# A slice of hafnia during scavenging

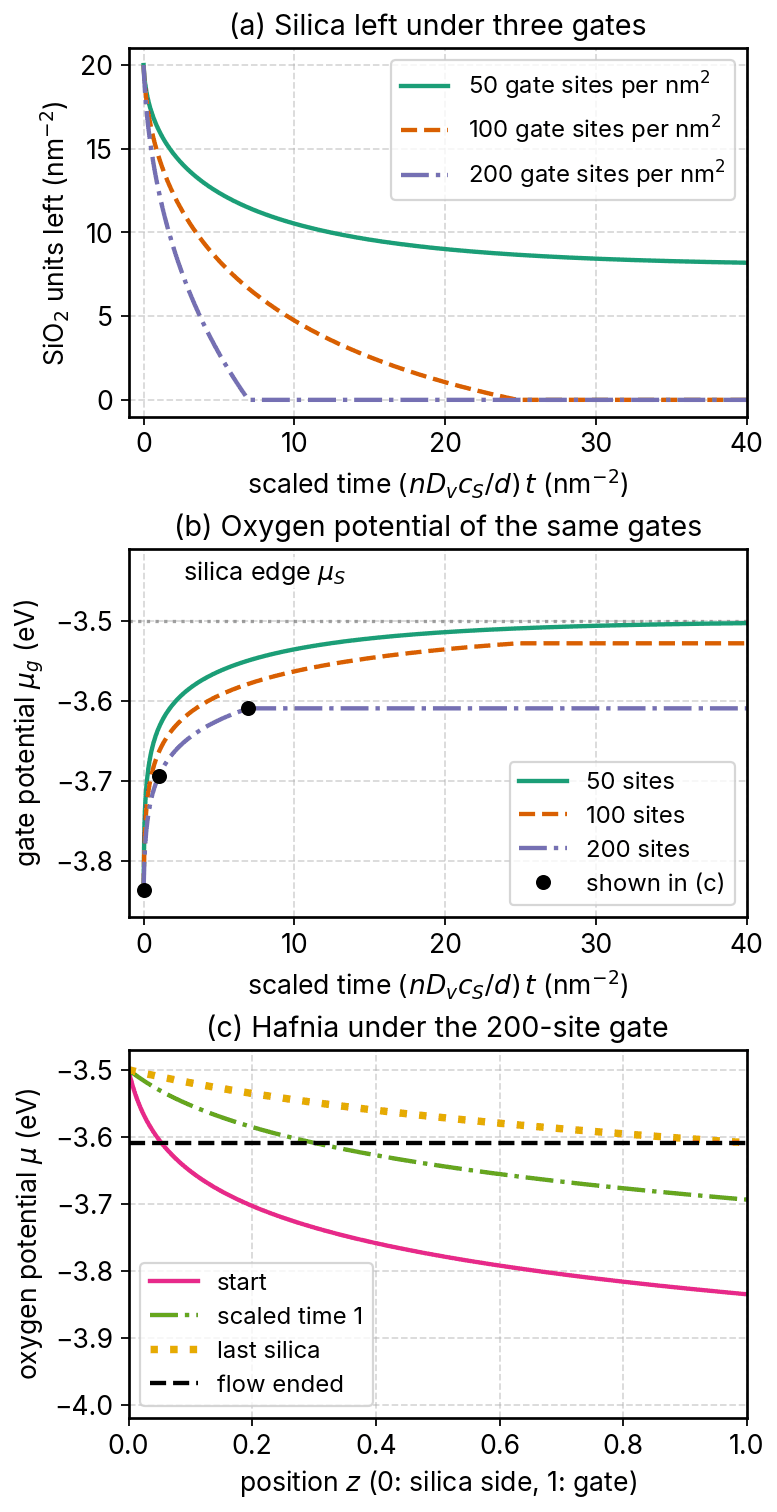

**Leilani:** The gate draws oxygen from the silica through the hafnia. As it fills, its potential rises, so every slice of hafnia must end with fewer oxygen vacancies than it had at the start.

**Tomasz:** I say some slices end with more.

**Leilani:** Where?

**Tomasz:** In (c), find where the magenta curve crosses the black dashed line. Everything to the left of that crossing ends at a lower oxygen potential than it started with, and lower potential means more vacancies.

**Leilani:** So follow the slice at $z=0$, touching the silica. Magenta, green and yellow all begin at the same height there.

**Tomasz:** Because this model holds that side at the silica edge while any silica remains. Then the supply ends. Oxygen still drains towards the gate until the potential is level, and our slice drops to the black line.

**Leilani:** That's about 0.11 eV. For rare, neutral vacancies the fraction $c$ varies with the potential $\mu$ as $e^{-\mu/kT}$. With $kT=0.086$ eV, it grows by $e^{0.11/0.086}\approx3.6$.

**Tomasz:** And at the gate end?

**Leilani:** Black lies above magenta, so vacancies have been filled. I was right about that side. The slice nearest the oxygen source is the one that ends up poorer.